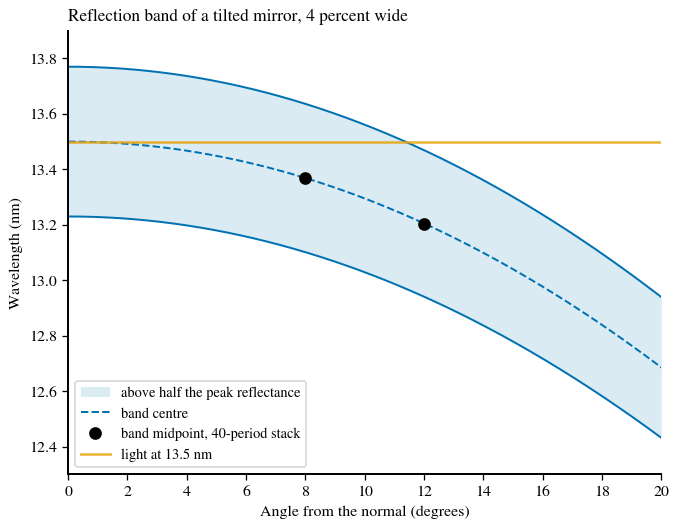

This mirror is a stack of thin layers, designed for extreme-ultraviolet light at 13.5 nm. Follow the yellow line to the right from the normal. It starts mid-band and leaves through the upper blue edge, where reflectance has fallen to half its peak. Note that angle.

Now let's estimate something that isn't drawn: how far could we tilt the mirror if we were free to choose a new layer period, but still wanted at least half the peak reflectance at normal incidence?

Neglecting refraction, the band centre sits at $2d\cos\theta$, where $d$ is the period and $\theta$ the angle from the normal. A longer period scales the whole band upward. Only the ratio of light to band matters, so I can leave the band where it is and lower the light instead.

Put a ruler on the left axis, where the lower blue edge begins. Keep it horizontal and slide your eye right until it meets the upper edge. Read that angle: it's your new limit.

Divide it by the first angle. You should get roughly $\sqrt2$. Before, the band could fall by half its width before losing the light; now it can fall by the full width. Near the normal the fall grows as $\theta^2$, so twice the fall buys $\sqrt2$ in angle. For a cone of rays around the normal, that is about twice the solid angle.

The price in manufacture is small: $13.5/13.23\approx1.02$, a period 2 percent longer. The price in light is at the normal, which now sits on the half-reflectance edge. And look where your ruler crosses the dashed centre line: almost exactly at the old limit. The tilt that used to cost half the reflectance is now near the best one.

The edges assume a constant fractional width. The black dots, from a calculation for an absorbing 40-period stack without net refraction, support the centre line up to 12°; your new limit lies beyond them.